# Error of the equilibrium-solvation path in the harmonic solute–solvent model

**What is assumed.** A solute coordinate $X$ of mass $m$ leads from reactants ($X<0$) to products ($X>0$). A collective solvent coordinate $S$, the polarisation, has inertia $\mu$. Measured from the saddle point, the free energy at fixed temperature and pressure is

$$F=-\tfrac12 f_bX^2+\tfrac12 f_s(S-\gamma X)^2,$$

with positive constants $f_b$, $f_s$ and $\gamma$. The results below hold under four premises.

1. $X$ and $S$ obey classical mechanics with $F$ as their potential, without further friction or random force.
2. The quadratic form holds throughout the region that contributes to the thermal flux, so Gaussian integrals may be extended to infinity.
3. The reactants are in thermal equilibrium. Their classical partition function in these two coordinates is $Q_R$, with energy counted from the reactant minimum, which lies $F^\ddagger$ below the saddle.
4. A trajectory that runs away from the barrier on either side does not return.

All frequencies are angular, $\beta=1/k_BT$, and $\Theta$ is the unit step function.

**What mass weighting hides.** With $x=\sqrt m\,X$ and $s=\sqrt\mu\,S$ the Hamiltonian becomes

$$H=\tfrac12p_x^2+\tfrac12p_s^2+F,\qquad F=-\tfrac12\omega_{eq}^2x^2+\tfrac12\omega_s^2(s-gx)^2, \tag{1}$$

where $\omega_{eq}^2=f_b/m$, $\omega_s^2=f_s/\mu$ and $g=\gamma\sqrt{\mu/m}$. The coupling $g$ therefore contains the solvent inertia. The combination

$$\omega_c^2\equiv g^2\omega_s^2=f_s\gamma^2/m \tag{2}$$

does not. Making the solvent faster or slower on a given free-energy surface means changing $\mu$, and this keeps $\omega_c$ fixed while $g$ changes.

**Why there are two barrier frequencies.** At each $x$, the free energy is least at $s=gx$. This line is the equilibrium-solvation path, and along it $F=-\tfrac12\omega_{eq}^2x^2$. A thermal average over the solvent gives the same profile up to a constant, because

$$\int e^{-\beta F}\,ds=\sqrt{\frac{2\pi}{\beta\omega_s^2}}\;e^{\beta\omega_{eq}^2x^2/2}.$$

If instead $s$ is held fixed, expanding the square in (1) gives

$$F=-\tfrac12\omega_{na}^2x^2-g\omega_s^2\,sx+\tfrac12\omega_s^2s^2,\qquad \omega_{na}^2=\omega_{eq}^2-\omega_c^2. \tag{3}$$

The nonadiabatic, or frozen-solvent, quantity $\omega_{na}^2$ can have either sign.

**One flux integral serves for every dividing line.** Take a straight line through the saddle of the $(x,s)$ plane. Let $n$ be the coordinate normal to it and $q$ the coordinate along it, and suppose that on the line $F=\tfrac12\omega_\parallel^2q^2$ with $\omega_\parallel^2>0$. In mass-weighted coordinates a rotation preserves both the form of the kinetic energy and the phase-space volume. Transition-state theory counts every forward crossing of $n=0$ as a reaction:

$$k(\omega_\parallel)=\frac{e^{-\beta F^\ddagger}}{h^2Q_R}\int_0^\infty p_n\,e^{-\beta p_n^2/2}\,dp_n\iint e^{-\beta(p_q^2+\omega_\parallel^2q^2)/2}\,dq\,dp_q .$$

The first integral is $1/\beta$ and the double integral is $2\pi/\beta\omega_\parallel$, so

$$k(\omega_\parallel)=\frac{k_BT}{h}\,\frac{k_BT}{\hbar\omega_\parallel}\,\frac{e^{-\beta F^\ddagger}}{Q_R}. \tag{4}$$

The choice of line enters through the single factor $1/\omega_\parallel$.

**Which line the equilibrium rate uses.** The equilibrium-solvation rate places the transition state at the top of the averaged profile, $x=0$, with $s$ thermally distributed. On that line $F=\tfrac12\omega_s^2s^2$, so

$$k_{eq}=k(\omega_s)\equiv\frac{k_BT}{h}\,e^{-\beta\Delta G_{eq}^\ddagger}, \tag{5}$$

which defines the equilibrium free energy of activation. Both $1/\omega_s$ and $Q_R$ are proportional to $\sqrt\mu$, the latter through its momentum integral. Hence $k_{eq}$ is independent of the solvent inertia.

**Where the secular equation comes from.** By (3), the equations of motion are $(\ddot x,\ddot s)^{\mathsf T}=-M\,(x,s)^{\mathsf T}$ with

$$M=\begin{pmatrix}-\omega_{na}^2&-g\omega_s^2\\-g\omega_s^2&\omega_s^2\end{pmatrix},\qquad \det M=-\omega_{na}^2\omega_s^2-g^2\omega_s^4=-\omega_{eq}^2\omega_s^2 .$$

The determinant is negative whatever the sign of $\omega_{na}^2$. The symmetric matrix $M$ thus has one negative eigenvalue $-\lambda^2$ and one positive eigenvalue $\Omega^2$. Their product is the determinant, so with $\lambda$ and $\Omega$ taken positive,

$$\lambda\,\Omega=\omega_{eq}\,\omega_s. \tag{6}$$

The condition $\det(M+\lambda^2\mathbb 1)=0$ reads $(\lambda^2-\omega_{na}^2)(\lambda^2+\omega_s^2)-g^2\omega_s^4=0$. On inserting $\omega_{na}^2=\omega_{eq}^2-g^2\omega_s^2$ the terms in $g^2\omega_s^4$ cancel, leaving

$$(\lambda^2-\omega_{eq}^2)(\lambda^2+\omega_s^2)+g^2\omega_s^2\lambda^2=0. \tag{7}$$

Write the unstable eigenvector as $(\cos\theta,\sin\theta)$ with $\cos\theta>0$. The second row of the eigenvalue equation gives

$$\tan\theta=\frac{g\,\omega_s^2}{\omega_s^2+\lambda^2}. \tag{8}$$

This slope lies between 0, the slope for frozen solvent, and $g$, the slope of the equilibrium path. In the unstable motion the solvent lags behind its equilibrium value.

**Why one line gives the true rate of the model.** Introduce the normal coordinates $u=x\cos\theta+s\sin\theta$ and $v=-x\sin\theta+s\cos\theta$. They obey $\ddot u=\lambda^2u$ and $\ddot v=-\Omega^2v$. Since $v$ stays bounded, the sign of $u$ at early and late times decides on which side a trajectory begins and ends.

A trajectory that passes $u=0$ at $t=0$ with $p_u>0$ follows $u=(p_u/\lambda)\sinh\lambda t$. It comes from the reactants, goes to the products and has no second zero. Conversely, every reactive trajectory must pass $u=0$. Forward crossings of this line and reactions therefore correspond one to one, and by premises 3 and 4 the rate constant of the model is $k=k(\Omega)$. Dividing by (5) and using (6),

$$\boxed{\;\kappa\equiv\frac{k}{k_{eq}}=\frac{\omega_s}{\Omega}=\frac{\lambda}{\omega_{eq}}\;} \tag{9}$$

with $\lambda$ the positive root of (7). Both $Q_R$ and $F^\ddagger$ have cancelled. The curvature of $F$ along any line is at most the largest eigenvalue $\Omega^2$ of $M$, so by (4) every other dividing line gives an upper bound to $k$.

**How large the error can be.** Dividing (7) by $\lambda^2(\lambda^2+\omega_s^2)$ and rearranging gives

$$\frac1{\kappa^2}=1+\frac{g^2\omega_s^2}{\omega_s^2+\lambda^2}. \tag{10}$$

The last term lies between 0 and $g^2$, so

$$\frac1{\sqrt{1+g^2}}<\kappa<1 .$$

The equilibrium-solvation path overestimates the rate, by a factor smaller than $\sqrt{1+g^2}$.

**The error is recrossing.** Equation (9) also follows without moving the dividing line. Count all crossings of $x=0$ by trajectories that end as products, forward crossings as $+1$ and backward ones as $-1$. A trajectory that began as reactant contributes 1 in total, and one that began as product contributes 0. Therefore

$$\kappa=\frac{\langle p_x\,\Theta(Y)\rangle}{\langle p_x\,\Theta(p_x)\rangle},\qquad Y=\lambda u+p_u,$$

where the average is thermal on $x=0$. The variable $Y$ decides the outcome because the growing part of $u(t)$ is $(Y/2\lambda)e^{\lambda t}$. On $x=0$,

$$Y=p_x\cos\theta+p_s\sin\theta+\lambda s\sin\theta,$$

and $p_x$, $p_s$, $s$ are independent Gaussian variables with zero means and variances $k_BT$, $k_BT$, $k_BT/\omega_s^2$. The correlation coefficient of $p_x$ and $Y$ is thus

$$\rho=\frac{\cos\theta}{\sqrt{1+(\lambda^2/\omega_s^2)\sin^2\theta}}.$$

Split $p_x$ into a multiple of $Y$ and a remainder independent of $Y$. The remainder averages to zero, and the first part gives $\langle p_x\Theta(Y)\rangle=\rho\sqrt{k_BT/2\pi}$. The denominator is $\sqrt{k_BT/2\pi}$, so $\kappa=\rho$. Finally, $\rho^{-2}=1+(1+\lambda^2/\omega_s^2)\tan^2\theta$, which with (8) is the right side of (10).

The solvent was thermally distributed in this calculation, just as in $k_{eq}$. What $k_{eq}$ leaves out is that the outcome depends on $s$ and $p_s$ as well as on $p_x$.

**A form suited to taking limits.** Put $z=\kappa^2$, $a=\omega_c^2/\omega_{eq}^2$ and $r=\omega_s^2/\omega_{eq}^2$, so that $g^2=a/r$. Equation (7) becomes

$$z(z+a-1)=r(1-z). \tag{11}$$

The two roots of this quadratic have product $-r$, and the positive one is

$$\kappa^2=\tfrac12\left(1-a-r+\sqrt D\right),\qquad D=(1-a-r)^2+4r. \tag{12}$$

Differentiating (11) at fixed $a$ gives $dz/dr=(1-z)/\sqrt D>0$. On a given surface, a faster solvent means a smaller error.

**"Fast solvent" names two different limits.** Let first $\mu\to0$, so that $r\to\infty$ at fixed $a$. Equation (11) can be written $1-z=az/(z+r)$. The right side is less than $a/r$, so $z\to1$, and to leading order $1-z\simeq a/r$. Hence

$$\kappa\simeq1-\frac{\omega_c^2}{2\omega_s^2}=1-\frac{g^2}{2}\;\longrightarrow\;1\qquad(\omega_s\to\infty,\ \omega_c\text{ fixed}). \tag{13}$$

Now let $\omega_s\to\infty$ at fixed $g$, which is achieved by raising the stiffness $f_s$ at fixed inertia. Since $\lambda<\omega_{eq}$ stays bounded, (10) gives

$$\kappa\longrightarrow\frac1{\sqrt{1+g^2}}\qquad(\omega_s\to\infty,\ g\text{ fixed}). \tag{14}$$

Here $\tan\theta\to g$, so the unstable motion follows the equilibrium path, and yet an error remains. On $s=gx$ the kinetic energy is $\tfrac12(1+g^2)\dot x^2$. The solute carries the solvent inertia with it, and the barrier frequency falls to $\omega_{eq}/\sqrt{1+g^2}$.

**Frozen solvent gives a distribution of barriers.** Let $\mu\to\infty$, so that $r\to0$ at fixed $a$. Then $\sqrt D\to|1-a|$, and for $a<1$ equation (12) gives $z\to1-a$:

$$\kappa\longrightarrow\frac{\omega_{na}}{\omega_{eq}}\qquad(\omega_s\to0,\ \omega_c\text{ fixed},\ \omega_{na}^2>0). \tag{15}$$

To see the origin of this factor, note that at fixed $s$ the function (3) is stationary at $x^*=-g\omega_s^2s/\omega_{na}^2$, where

$$F^*(s)=\frac{\omega_{eq}^2}{\omega_{na}^2}\,\frac{\omega_s^2s^2}{2}. \tag{16}$$

For $\omega_{na}^2>0$ this is the top of the barrier that the solute meets at that $s$, and for $s\ne0$ it exceeds the value $\tfrac12\omega_s^2s^2$ at $x=0$. The ratio of the Gaussian integrals of $e^{-\beta F^*}$ and $e^{-\beta\omega_s^2s^2/2}$ over $s$ is $\omega_{na}/\omega_{eq}$, which reproduces (15).

**What polarisation caging means.** When $\omega_c>\omega_{eq}$, so that $\omega_{na}^2<0$, the point $x^*$ is a minimum. With the solvent held fixed, the solute oscillates in a cage at the frequency $|\omega_{na}|=(\omega_c^2-\omega_{eq}^2)^{1/2}$, and reaction requires the solvent to move. For $a>1$ and $r\to0$, (12) gives $z\to0$, and (11) then gives $z/r\to1/(a-1)$:

$$\kappa\simeq\frac{\omega_s}{|\omega_{na}|}\qquad(\omega_s\to0,\ \omega_c\text{ fixed},\ \omega_{na}^2<0). \tag{17}$$

Equation (16) now describes a barrier along $s$, of frequency $\omega_{eq}\omega_s/|\omega_{na}|$, which is the limiting $\lambda$. The solvent has become the reaction coordinate. The dividing line $s=0$ has $\omega_\parallel=|\omega_{na}|$, so by (4) the right side of (17) is also an upper bound to $\kappa$ at every $\omega_s$. Because $k_{eq}$ is independent of $\mu$, the rate in this limit falls as $\mu^{-1/2}$.

At the threshold $a=1$, (11) reads $z^2=r(1-z)$, so $\kappa\simeq\sqrt{\omega_s/\omega_{eq}}$ for small $r$. For $r>0$ the discriminant $D$ is positive, and $\kappa$ passes smoothly through the threshold.

The curves of $\kappa$ from (12) against $\omega_s/\omega_{eq}$, each at fixed $\omega_c$, fan out as the solvent slows, although all approach 1 for a fast solvent. Without a cage ($\omega_c=4\omega_{eq}/5$), $\kappa$ levels off at $\omega_{na}/\omega_{eq}$, whereas at the threshold it keeps falling as $\sqrt{\omega_s}$. With a cage ($\omega_c=3\omega_{eq}/2$) it falls in proportion to $\omega_s$ and merges with its upper bound, drawn as the lesser of 1 and $\omega_s/|\omega_{na}|$.

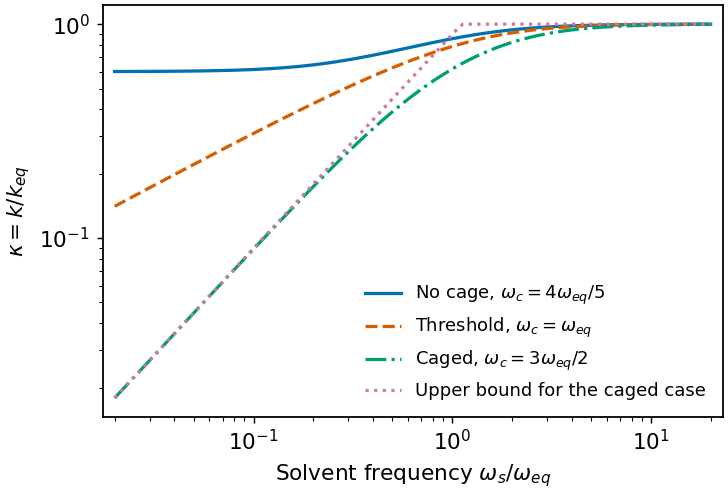

**Where the error goes in the activation parameters.** Define an apparent free energy of activation by $k=(k_BT/h)\,e^{-\beta\Delta G_{app}^\ddagger}$. Comparison with (5) gives

$$\Delta G_{app}^\ddagger-\Delta G_{eq}^\ddagger=-k_BT\ln\kappa>0. \tag{18}$$

If $\omega_{eq}$, $\omega_s$ and $g$ are independent of temperature, so is $\kappa$. Then $\Delta S^\ddagger=-\partial\Delta G^\ddagger/\partial T$ is shifted by $k_B\ln\kappa$, and $\Delta H^\ddagger=\Delta G^\ddagger+T\Delta S^\ddagger$ is unchanged. For molar quantities, $R$ replaces $k_B$.

**Numbers for a model of tert-butyl chloride ionising in water.** Let $X$ be the displacement of the separation between the tert-butyl and chlorine fragments from its value at the saddle, and let $S$ be the polarisation of the water. Fragment masses of 57 amu and 35 amu give the reduced mass $m$ = 21.7 amu. At $T$ = 300 K, take the assumed parameters $\omega_{eq}$ = 20 ps⁻¹, $\omega_s$ = 15 ps⁻¹ and $g$ = 2, independent of temperature. All results belong to this model and are not data on the real reaction.

The equilibrium profile falls by $k_BT$ at $|X|=(2k_BT/m\omega_{eq}^2)^{1/2}$ = 0.240 Å. The barrier is broad in the sense that $\omega_{eq}$ is smaller than $\omega_c$ = 30 ps⁻¹. Thus $\omega_{na}^2$ = −500 ps⁻², and the solute is caged.

Equations (12), (9) and (6) give $\kappa$ = 0.520, $\lambda$ = 10.4 ps⁻¹ and $\Omega$ = 28.9 ps⁻¹. The unstable mode makes an angle of 53.5° with the $x$ axis, against 63.4° for the equilibrium path. The equilibrium rate is too large by a factor of 1.92. By (18), the apparent free energy of activation exceeds the equilibrium one by 1.63 kJ/mol, and the activation entropy is shifted by −5.44 J/(mol K).

The table changes the solvent of this model to other assumed frequencies, keeping $\omega_{eq}$.

| Solvent | $\omega_s$ (ps⁻¹) | $g$ | $\kappa$ from (12) | Limiting form |
|---|---|---|---|---|
| Heavier, same $\omega_c$ | 1.5 | 20 | 0.0668 | 0.0671, from (17) |
| Lighter, same $\omega_c$ | 150 | 0.200 | 0.981 | 0.980, from (13) |
| Stiffer, same $g$ | 150 | 2 | 0.448 | 0.447, from (14) |

The first two rows share one free-energy surface, one cage and one value of $k_{eq}$. The equilibrium-solvation path overestimates the rate by a factor of 15.0 for the heavier solvent and by 1.9 percent for the lighter one.